# Accompanying-coordinate expansion of Gaussian repulsion integrals

## 1. Conventions and statement

Atomic units are used: lengths in $a_0$, energies in $E_\mathrm h$. A contracted Cartesian shell of angular momentum $l$ on the centre $\mathbf A$ has the components

$$\chi_{i_1\dots i_l}(\mathbf r)=\sum_a k_a\,(\mathbf r-\mathbf A)_{i_1}\cdots(\mathbf r-\mathbf A)_{i_l}\,e^{-a|\mathbf r-\mathbf A|^2}.$$

The sum is finite and each exponent $a$ is positive. The real coefficient $k_a$ includes the normalisation and is common to all components of the shell. Shells with $l=0,1,2$ are written $\mathsf s$, $\mathsf p_i$, $\mathsf d_{ij}$. The shells on $\mathbf B,\mathbf C,\mathbf D$ have exponents $b,c,d$. The repulsion integral is

$$(\chi_A\chi_B|\chi_C\chi_D)=\iint\frac{\chi_A(\mathbf r_1)\chi_B(\mathbf r_1)\,\chi_C(\mathbf r_2)\chi_D(\mathbf r_2)}{r_{12}}\,\mathrm d^3r_1\,\mathrm d^3r_2 .$$

A *class* is the set of these integrals over all components of four shells. Its rank is $\Lambda=l_A+l_B+l_C+l_D$. Square brackets, as in $[\mathsf{ss}|\mathsf{ss}]$, denote the integral over one quartet of primitives, without coefficients.

The *accompanying coordinates* are three vectors that contain no exponent:

$$\mathbf V_1=\mathbf{AB}=\mathbf A-\mathbf B,\qquad \mathbf V_2=\mathbf{AC}=\mathbf A-\mathbf C,\qquad \mathbf V_3=\mathbf{CD}=\mathbf C-\mathbf D .$$

For each quartet define

$$p=a+b,\quad q=c+d,\quad \rho=\frac{pq}{p+q},\quad w=\frac\rho p,\quad \beta=\frac bp,\quad \gamma=\frac dq ,$$

so that $\rho/q=1-w$. Put $\mathbf P=(a\mathbf A+b\mathbf B)/p$ and $\mathbf Q=(c\mathbf C+d\mathbf D)/q$. Completing the square gives the product rule

$$e^{-a|\mathbf r-\mathbf A|^2}e^{-b|\mathbf r-\mathbf B|^2}=e^{-(ab/p)|\mathbf{AB}|^2}\,e^{-p|\mathbf r-\mathbf P|^2},\tag{1}$$

and likewise for the second pair. From the definitions,

$$\mathbf P-\mathbf A=-\beta\,\mathbf{AB},\qquad \mathbf Q-\mathbf C=-\gamma\,\mathbf{CD},\qquad \mathbf R\equiv\mathbf P-\mathbf Q=\mathbf{AC}-\beta\,\mathbf{AB}+\gamma\,\mathbf{CD}.\tag{2}$$

The Boys functions and the prefactor are

$$F_m(T)=\int_0^1t^{2m}e^{-Tt^2}\mathrm dt,\qquad T=\rho R^2,\qquad K=\frac{2\pi^{5/2}E}{pq\sqrt{p+q}},\tag{3}$$

with $E=\exp[-(ab/p)|\mathbf{AB}|^2-(cd/q)|\mathbf{CD}|^2]$. The sum over primitives is

$$S[f]=\sum_{a,b,c,d}k_ak_bk_ck_d\,K\,f .\tag{4}$$

**Result.** Each integral of a class is a sum of terms of the form (tensor) × (core sum).

- The tensor is a product of $n$ components of $\mathbf{AB},\mathbf{AC},\mathbf{CD}$ and $(\Lambda-n)/2$ Kronecker deltas.
- The core sum is $S[\sum_{m=0}^{\Lambda}f_mF_m(T)]$, where the $f_m$ are rational functions of the exponents.

By (2) and (3), the geometry enters $K$ and $T$ through the scalar products $\mathbf V_\mu\cdot\mathbf V_\nu$. The core sums are therefore invariant under rotations, reflections and translations of the four centres together.

For rank 1,

$$(\mathsf p_i\mathsf s|\mathsf{ss})=-AB_i\,S\!\left[\frac bp\Big(F_0-\frac\rho pF_1\Big)\right]-AC_i\,S\!\left[\frac\rho pF_1\right]-CD_i\,S\!\left[\frac{\rho d}{pq}F_1\right].\tag{5}$$

For rank 2,

$$(\mathsf d_{ij}\mathsf s|\mathsf{ss})=\sum_{\mu,\nu=1}^3V_{\mu i}V_{\nu j}\,G_{\mu\nu}+\delta_{ij}\,G_0,\tag{6}$$

where $G_{\mu\nu}=G_{\nu\mu}$ and

$$\begin{aligned}
G_{11}&=S[\beta^2(F_0-2wF_1+w^2F_2)], & G_{22}&=S[w^2F_2],\\
G_{12}&=S[\beta w(F_1-wF_2)], & G_{23}&=S[\gamma w^2F_2],\\
G_{13}&=S[\beta\gamma w(F_1-wF_2)], & G_{33}&=S[\gamma^2w^2F_2],\\
G_0&=S[(F_0-wF_1)/(2p)].
\end{aligned}\tag{7}$$

The two derivations below share the definitions and the identities (1) and (2). Neither uses a result of the other.

## 2. First route: Gaussian transform and moments

The Coulomb kernel is written as a superposition of Gaussians. The Cartesian factors then become moments of a normal distribution.

### Step 1. Transform the kernel

For $r_{12}>0$,

$$\frac1{r_{12}}=\frac2{\sqrt\pi}\int_0^\infty e^{-u^2r_{12}^2}\,\mathrm du .\tag{8}$$

Let $\Pi$ be the product of the $\Lambda$ Cartesian factors of the four primitives. Each factor is a component of one of

$$\mathbf x_A=\mathbf r_1-\mathbf A,\quad \mathbf x_B=\mathbf r_1-\mathbf B,\quad \mathbf x_C=\mathbf r_2-\mathbf C,\quad \mathbf x_D=\mathbf r_2-\mathbf D .$$

By (1) and (8), the primitive integral is

$$[\Pi]=\frac{2E}{\sqrt\pi}\int_0^\infty\mathrm du\iint\Pi\,e^{-W}\,\mathrm d^3r_1\,\mathrm d^3r_2,\qquad W=p|\mathbf r_1-\mathbf P|^2+q|\mathbf r_2-\mathbf Q|^2+u^2r_{12}^2 .$$

### Step 2. Complete the square in both electrons

Introduce $t^2=u^2/(\rho+u^2)$, so that $u^2(1-t^2)=\rho t^2$. The minimum of $W$ lies where

$$p(\bar{\mathbf r}_1-\mathbf P)=-u^2(\bar{\mathbf r}_1-\bar{\mathbf r}_2)=-q(\bar{\mathbf r}_2-\mathbf Q).$$

Dividing by $p$ and by $q$ and subtracting gives $\bar{\mathbf r}_1-\bar{\mathbf r}_2=(1-t^2)\mathbf R$. Hence

$$\bar{\mathbf r}_1=\mathbf P-wt^2\,\mathbf R,\qquad \bar{\mathbf r}_2=\mathbf Q+(1-w)t^2\,\mathbf R .\tag{9}$$

The value at the minimum is $\rho t^4R^2+\rho t^2(1-t^2)R^2=Tt^2$. With $\mathbf y_e=\mathbf r_e-\bar{\mathbf r}_e$ for the electrons $e=1,2$,

$$W=Tt^2+\sum_{e,e'}M_{ee'}\,\mathbf y_e\cdot\mathbf y_{e'},\qquad M=\begin{pmatrix}p+u^2&-u^2\\-u^2&q+u^2\end{pmatrix},\qquad \det M=\frac{pq}{1-t^2}.$$

After normalisation, $e^{-W}$ is a normal distribution in six variables. Write its averages as $\langle\cdots\rangle_t$. The covariances are $\langle y_{ei}\,y_{e'j}\rangle_t=\delta_{ij}\,\sigma_{ee'}$ with $\sigma=\tfrac12M^{-1}$:

$$\sigma_{11}=\frac{1-wt^2}{2p},\qquad \sigma_{12}=\frac{t^2}{2(p+q)},\qquad \sigma_{22}=\frac{1-(1-w)t^2}{2q}.\tag{10}$$

### Step 3. Collect the weight

Each Cartesian direction contributes $\pi/\sqrt{\det M}$ to the integral of $e^{-W}$, so

$$\iint e^{-W}\,\mathrm d^3r_1\,\mathrm d^3r_2=\frac{\pi^3(1-t^2)^{3/2}}{(pq)^{3/2}}\,e^{-Tt^2}.$$

The change of variable gives $\mathrm du=\sqrt\rho\,(1-t^2)^{-3/2}\,\mathrm dt$, with $t$ running from 0 to 1. The powers of $1-t^2$ cancel. The remaining constant is $2\pi^{5/2}E\sqrt\rho/(pq)^{3/2}=K$. Therefore

$$[\Pi]=K\int_0^1e^{-Tt^2}\,\langle\Pi\rangle_t\,\mathrm dt .\tag{11}$$

For $\Pi=1$ this is $[\mathsf{ss}|\mathsf{ss}]=KF_0(T)$.

### Step 4. Express the means in accompanying coordinates

Equations (2) and (9) give

$$\begin{aligned}
\bar{\mathbf x}_A&=-\beta\,\mathbf{AB}-wt^2\,\mathbf R, & \bar{\mathbf x}_B&=\bar{\mathbf x}_A+\mathbf{AB},\\
\bar{\mathbf x}_C&=-\gamma\,\mathbf{CD}+(1-w)t^2\,\mathbf R, & \bar{\mathbf x}_D&=\bar{\mathbf x}_C+\mathbf{CD}.
\end{aligned}\tag{12}$$

With $\mathbf R$ from (2), each mean is a linear combination of $\mathbf V_1,\mathbf V_2,\mathbf V_3$. Its coefficients are rational in the exponents and of degree at most one in $t^2$. The covariances (10) have the same two properties.

### Step 5. The general class

The Isserlis–Wick theorem applies to jointly normal variables. It gives the average of a product as the sum over all partitions of the factors into singles and pairs. A single contributes its mean and a pair its covariance.

A partition with $n$ singles thus supplies $n$ components of the $\mathbf V_\mu$ and $(\Lambda-n)/2$ deltas. Its scalar coefficient is a polynomial in $t^2$ of degree at most $(\Lambda+n)/2\le\Lambda$. Equation (11) replaces each $t^{2m}$ by $KF_m(T)$.

The tensors contain no exponent, so they come out of the sum over primitives. What stays inside is a core sum of the stated form. This proves the general result.

### Step 6. The two classes

Write $\bar{\mathbf x}_A=\sum_\mu\lambda_\mu\mathbf V_\mu$. From (2) and (12),

$$\lambda_1=-\beta(1-wt^2),\qquad \lambda_2=-wt^2,\qquad \lambda_3=-\gamma wt^2 .\tag{13}$$

For $(\mathsf p_i\mathsf s|\mathsf{ss})$ the average is $\bar x_{Ai}$. The three coefficients integrate to $-\beta(F_0-wF_1)$, $-wF_1$ and $-\gamma wF_1$. Contraction gives (5).

For $(\mathsf d_{ij}\mathsf s|\mathsf{ss})$ there are two partitions:

$$\langle x_{Ai}\,x_{Aj}\rangle_t=\sum_{\mu,\nu}\lambda_\mu\lambda_\nu\,V_{\mu i}V_{\nu j}+\delta_{ij}\,\sigma_{11}.$$

The products are

$$\begin{aligned}
\lambda_1^2&=\beta^2(1-2wt^2+w^2t^4), & \lambda_2^2&=w^2t^4,\\
\lambda_1\lambda_2&=\beta w(t^2-wt^4), & \lambda_2\lambda_3&=\gamma w^2t^4,\\
\lambda_1\lambda_3&=\beta\gamma w(t^2-wt^4), & \lambda_3^2&=\gamma^2w^2t^4 .
\end{aligned}$$

Replacing $t^{2m}$ by $F_m$ and applying $S$ yields the six $G_{\mu\nu}$ of (7). The covariance $\sigma_{11}$ yields $G_0$.

## 3. Second route: electrostatics and differentiation

The integral $[\mathsf{ss}|\mathsf{ss}]$ is found as an electrostatic potential. Angular momentum is then generated by displacing the centres.

### Step 1. Reduce to one charge cloud

Apply (1) to both pairs and set $\mathbf r=\mathbf r_1-\mathbf r_2$. At fixed $\mathbf r$, the integrand contains two Gaussians in $\mathbf r_2$, centred at $\mathbf P-\mathbf r$ and at $\mathbf Q$. A further use of the product rule gives

$$\int e^{-p|\mathbf r_2+\mathbf r-\mathbf P|^2}e^{-q|\mathbf r_2-\mathbf Q|^2}\,\mathrm d^3r_2=\Big(\frac\pi{p+q}\Big)^{3/2}e^{-\rho|\mathbf r-\mathbf R|^2}.$$

Hence

$$[\mathsf{ss}|\mathsf{ss}]=E\Big(\frac\pi{p+q}\Big)^{3/2}U,\qquad U=\int\frac{e^{-\rho|\mathbf r-\mathbf R|^2}}{r}\,\mathrm d^3r .\tag{14}$$

Here $U$ is the potential of a spherical Gaussian charge at the distance $R$ from its centre.

### Step 2. Apply the shell theorem

By Newton's shell theorem, a uniform shell of unit charge and radius $s$ produces the potential $1/R$ for $R>s$ and $1/s$ for $R<s$. Summing over shells,

$$U=\frac{4\pi}R\int_0^Rs^2e^{-\rho s^2}\mathrm ds+4\pi\int_R^\infty s\,e^{-\rho s^2}\mathrm ds .$$

The second term equals $(2\pi/\rho)e^{-\rho R^2}$. Integration of the first by parts produces a boundary term that cancels it. With $s=Rt$ in the remainder,

$$U=\frac{2\pi}{\rho R}\int_0^Re^{-\rho s^2}\mathrm ds=\frac{2\pi}\rho\,F_0(T).\tag{15}$$

The last form extends to $R=0$ by continuity. Define $\Phi_m=KF_m(T)$. Equations (14) and (15) then read $[\mathsf{ss}|\mathsf{ss}]=\Phi_0$.

### Step 3. Raise the angular momentum

Differentiate a primitive with respect to $A_j$. The exponential gives an extra factor $2a(\mathbf r-\mathbf A)_j$, and each Cartesian factor $(\mathbf r-\mathbf A)_i$ gives $-\delta_{ij}$. Show the indices of the shell on $\mathbf A$ and suppress the other three shells:

$$[i_1\dots i_l\,j]=\frac1{2a}\left(\frac{\partial}{\partial A_j}[i_1\dots i_l]+\sum_{n=1}^l\delta_{ji_n}\,[i_1\dots\widehat{i_n}\dots i_l]\right).\tag{16}$$

The hat marks an omitted index. The same relation holds on $\mathbf B,\mathbf C,\mathbf D$, with $b,c,d$ in place of $a$.

### Step 4. Differentiate the scalars

From (3), $\mathrm dF_m/\mathrm dT=-F_{m+1}$. For the first centre,

$$\nabla_A\ln K=-2a\beta\,\mathbf{AB},\qquad \nabla_AT=2\rho\,\frac ap\,\mathbf R=2aw\,\mathbf R .$$

The chain rule, applied in the same way to each centre, gives

$$\begin{aligned}
\tfrac1{2a}\nabla_A\Phi_m&=-\beta\,\mathbf{AB}\,\Phi_m-w\,\mathbf R\,\Phi_{m+1},\\
\tfrac1{2b}\nabla_B\Phi_m&=(1-\beta)\,\mathbf{AB}\,\Phi_m-w\,\mathbf R\,\Phi_{m+1},\\
\tfrac1{2c}\nabla_C\Phi_m&=-\gamma\,\mathbf{CD}\,\Phi_m+(1-w)\,\mathbf R\,\Phi_{m+1},\\
\tfrac1{2d}\nabla_D\Phi_m&=(1-\gamma)\,\mathbf{CD}\,\Phi_m+(1-w)\,\mathbf R\,\Phi_{m+1}.
\end{aligned}\tag{17}$$

### Step 5. The general class by induction

Suppose that each primitive integral of rank up to $\Lambda$ is a sum of terms (tensor) × (rational function of the exponents) × $\Phi_m$, with $m$ no greater than its rank. Step 2 establishes this for rank 0. Relation (16) produces three kinds of term:

1. The derivative acts on $\Phi_m$. By (17) and (2), this appends one component of some $\mathbf V_\mu$ and raises $m$ by at most one.
2. The derivative acts on a component of some $\mathbf V_\mu$. This gives zero or, up to a sign, a Kronecker delta.
3. A delta multiplies an integral of rank $\Lambda-1$.

All three have the supposed form at rank $\Lambda+1$, which closes the induction. Summing over primitives at fixed tensor turns the scalar factors into core sums. This proves the general result a second time.

### Step 6. The two classes

One application of (16) and (17) gives

$$[\mathsf p_i\mathsf s|\mathsf{ss}]=-\beta\,AB_i\,\Phi_0-w\,R_i\,\Phi_1 .\tag{18}$$

Insert $\mathbf R$ from (2). The coefficients of $AB_i$, $AC_i$ and $CD_i$ are $-\beta(\Phi_0-w\Phi_1)$, $-w\Phi_1$ and $-\gamma w\Phi_1$. Contraction gives (5).

Apply (16) to (18), using $\partial AB_i/\partial A_j=\delta_{ij}$ and $\partial R_i/\partial A_j=(a/p)\,\delta_{ij}$. Since $1-\beta=a/p$, the terms in $\delta_{ij}$ combine to

$$\frac1{2a}\Big(-\beta\,\Phi_0-\frac{aw}p\,\Phi_1+\Phi_0\Big)=\frac{\Phi_0-w\Phi_1}{2p}.$$

The derivatives of $\Phi_0$ and $\Phi_1$ supply the rest:

$$[\mathsf d_{ij}\mathsf s|\mathsf{ss}]=\beta^2AB_iAB_j\,\Phi_0+\beta w\,(AB_iR_j+R_iAB_j)\,\Phi_1+w^2R_iR_j\,\Phi_2+\delta_{ij}\,\frac{\Phi_0-w\Phi_1}{2p}.\tag{19}$$

Now insert $\mathbf R=\mathbf V_2-\beta\mathbf V_1+\gamma\mathbf V_3$ and collect terms.

- $V_{1i}V_{1j}$ has the coefficient $\beta^2(\Phi_0-2w\Phi_1+w^2\Phi_2)$.
- $V_{1i}V_{2j}$ and its transpose have $\beta w(\Phi_1-w\Phi_2)$.
- $V_{2i}V_{2j}$ has $w^2\Phi_2$.
- Each replacement of $\mathbf V_2$ by $\mathbf V_3$ multiplies the coefficient by $\gamma$.

Contraction gives (6) and (7), in term-by-term agreement with the first route.

## 4. The class $(\mathsf{ds}|\mathsf{ss})$ for a Cu–H model

Place $\mathbf A=\mathbf D$ on Cu and $\mathbf B=\mathbf C$ on H. The distance and the basis are assumed round parameters, so the numbers below belong to this model.

| Assumed parameter | Value |
|---|---|
| Cu–H distance $L$ | 2.8 $a_0$ |
| Cu $\mathsf d$ exponents $a_1$, $a_2$ | 2.0 and 0.5 $a_0^{-2}$ |
| their weights $h_1$, $h_2$ | 0.6 and 0.5 |
| H $\mathsf s$ exponent, $b=c$ | 0.4 $a_0^{-2}$ |
| Cu $\mathsf s$ exponent $d$ | 0.1 $a_0^{-2}$ |

Each $\mathsf s$ function is one primitive, with coefficient $(2\zeta/\pi)^{3/4}$ for exponent $\zeta$. The $\mathsf d$ shell is scaled so that $\mathsf d_{z^2}=\mathsf d_{zz}-\tfrac12(\mathsf d_{xx}+\mathsf d_{yy})$ has unit norm:

$$k_{a_n}=Nh_n\,\frac{4a_n}{\sqrt3}\Big(\frac{2a_n}\pi\Big)^{3/4},\qquad N^{-2}=h_1^2+h_2^2+2h_1h_2\Big(\frac{2\sqrt{a_1a_2}}{a_1+a_2}\Big)^{7/2}.$$

The sum $S$ has two terms, with $T$ equal to 1.30 and 0.319. For $T>0$, definition (3) and an integration by parts give

$$F_0=\frac12\sqrt{\frac\pi T}\,\operatorname{erf}\sqrt T,\qquad F_{m+1}=\frac{(2m+1)F_m-e^{-T}}{2T}.$$

The core sums (7) follow.

| Core sum | Value | Unit |
|---|---|---|
| $G_{11}$ | 0.004421 | $E_\mathrm h/a_0^2$ |
| $G_{12}$ | 0.001070 | $E_\mathrm h/a_0^2$ |
| $G_{13}$ | 2.140 × 10⁻⁴ | $E_\mathrm h/a_0^2$ |
| $G_{22}$ | 6.245 × 10⁻⁴ | $E_\mathrm h/a_0^2$ |
| $G_{23}$ | 1.249 × 10⁻⁴ | $E_\mathrm h/a_0^2$ |
| $G_{33}$ | 2.498 × 10⁻⁵ | $E_\mathrm h/a_0^2$ |
| $G_0$ | 0.01699 | $E_\mathrm h$ |

Let $\mathbf n$ be the unit vector from Cu to H. Then $\mathbf{AB}=\mathbf{AC}=-L\mathbf n$ and $\mathbf{CD}=L\mathbf n$, and (6) becomes

$$(\mathsf d_{ij}\mathsf s|\mathsf{ss})=L^2X\,n_in_j+G_0\,\delta_{ij},\qquad X=G_{11}+G_{22}+G_{33}+2G_{12}-2G_{13}-2G_{23}.\tag{20}$$

By (13), $X=S\big[\int_0^1(\lambda_1+\lambda_2-\lambda_3)^2e^{-Tt^2}\mathrm dt\big]$, which is positive because the contraction coefficients are positive.

The delta term drops out of each traceless combination. With $\theta$ the angle between $\mathbf n$ and the $z$ axis,

$$(\mathsf d_{z^2}\mathsf s|\mathsf{ss})=L^2X\,\frac{3\cos^2\theta-1}2 ,$$

where $L^2X$ is 0.051216 $E_\mathrm h$. One set of core sums thus serves all orientations. At $\theta=0$ the integrals of $\mathsf d_{xy}$, $\mathsf d_{xz}$, $\mathsf d_{yz}$ and $\mathsf d_{xx}-\mathsf d_{yy}$ vanish. The trace $L^2X+3G_0$ is independent of orientation and equals 0.10217 $E_\mathrm h$.

These values can be checked without (6). By (15), the second pair produces the potential $k_ck_d\,e^{-(cd/q)L^2}(2\pi/q)F_0(q|\mathbf r-\mathbf Q|^2)$. Integrate it against the first pair at $\theta=0$, analytically over the angles about $\mathbf Q$ and numerically over the radius. This gives 0.051216 $E_\mathrm h$ for $\mathsf d_{z^2}$ and 0.10217 $E_\mathrm h$ for the trace.

The directional part $L^2X$ of the trace is compared with the isotropic part $3G_0$ in the figure, as functions of $L$ at fixed exponents and weights, with the two quadrature values marked at $L=2.8\,a_0$. As the centres merge, $L^2X$ vanishes as $L^2$ and the delta term alone remains. The two parts are nearly equal at the model distance, and beyond it the directional part is the larger, while both fall with the Gaussian factor $E$.

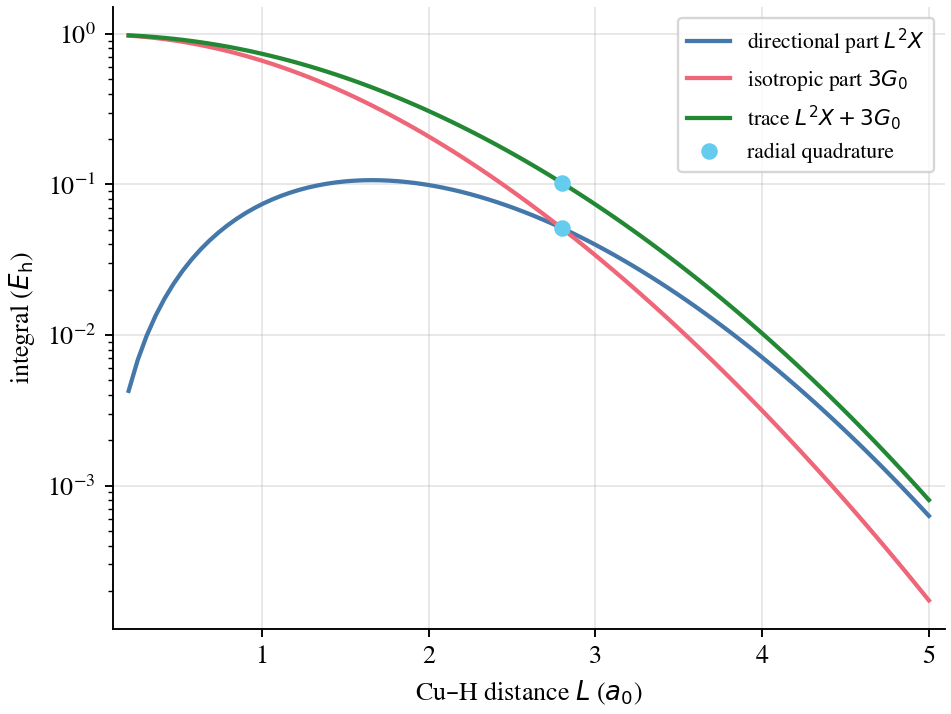

## 5. What each route assumes

### Both routes

- The primitives are polynomials times isotropic Gaussians. This gives (1), and it makes $K$ and $T$ functions of scalar products.
- The primitives of a shell share one centre. This lets the tensors leave the sum over primitives.
- The components of a shell share their exponents and coefficients. This makes the core sums independent of the Cartesian indices. A component-dependent normalisation factor is applied afterwards.

Neither route needs the $\mathbf V_\mu$ to be linearly independent. Collinear and coincident centres, as in Section 4, are covered.

### First route

- **Kernel.** It is a superposition of Gaussians in $r_{12}$, as in (8).
- **Exponents.** The conditions $p>0$ and $q>0$ make $M$ positive definite, so the normal distribution exists.
- **Order of integration.** A polynomial times the two Gaussians, divided by $r_{12}$, is absolutely integrable. Fubini's theorem therefore allows the $u$ integral to be done last.
- **Centres.** They stay fixed and may be identified from the start.

The weight in (8) enters through the final integral over $t$. For the kernel $\operatorname{erf}(\omega r_{12})/r_{12}$ with $\omega>0$, the $u$ integral stops at $\omega$ and the $t$ integral at $t_\omega=\omega/\sqrt{\rho+\omega^2}$. Equations (5)–(7) then hold with

$$F_m(T)\;\to\;t_\omega^{2m+1}F_m(t_\omega^2T).$$

### Second route

- **Kernel.** The shell theorem uses the form $1/r_{12}$ to evaluate the starting integral. The later steps use its dependence on $T$ and the rule $F_{m+1}=-\mathrm dF_m/\mathrm dT$.
- **Exponents.** Relation (16) divides by the exponent of the shell being raised, which must be nonzero.
- **Differentiation under the integral.** For centres in a bounded region, the differentiated integrand is bounded by one integrable function. Dominated convergence then justifies (16).
- **Centres.** They are four independent variables until all derivatives are taken. Setting $\mathbf D=\mathbf A$ first would make $\partial\Phi_0/\partial A_i$ equal to $2a[\mathsf p_i\mathsf s|\mathsf{ss}]+2d[\mathsf{ss}|\mathsf s\mathsf p_i]$, which mixes two classes.

No Gaussian representation of the kernel is required. Let $v(r_{12})$ be a radial kernel that is locally integrable in three dimensions and polynomially bounded at large distance. Put $v(r)$ in place of $1/r$ in (14). The angular integration replaces $F_0$ by

$$g(T)=2\rho\,e^{-T}\int_0^\infty r^2v(r)\,e^{-\rho r^2}\,\frac{\sinh(2r\sqrt{\rho T})}{2r\sqrt{\rho T}}\,\mathrm dr .$$

Since $\sinh x/x$ is a power series in $x^2$, the function $g$ is smooth in $T$, including at $T=0$. Steps 3 to 6 carry over, and (5)–(7) hold with $F_m$ replaced by $(-\partial/\partial T)^mg$ at fixed $\rho$.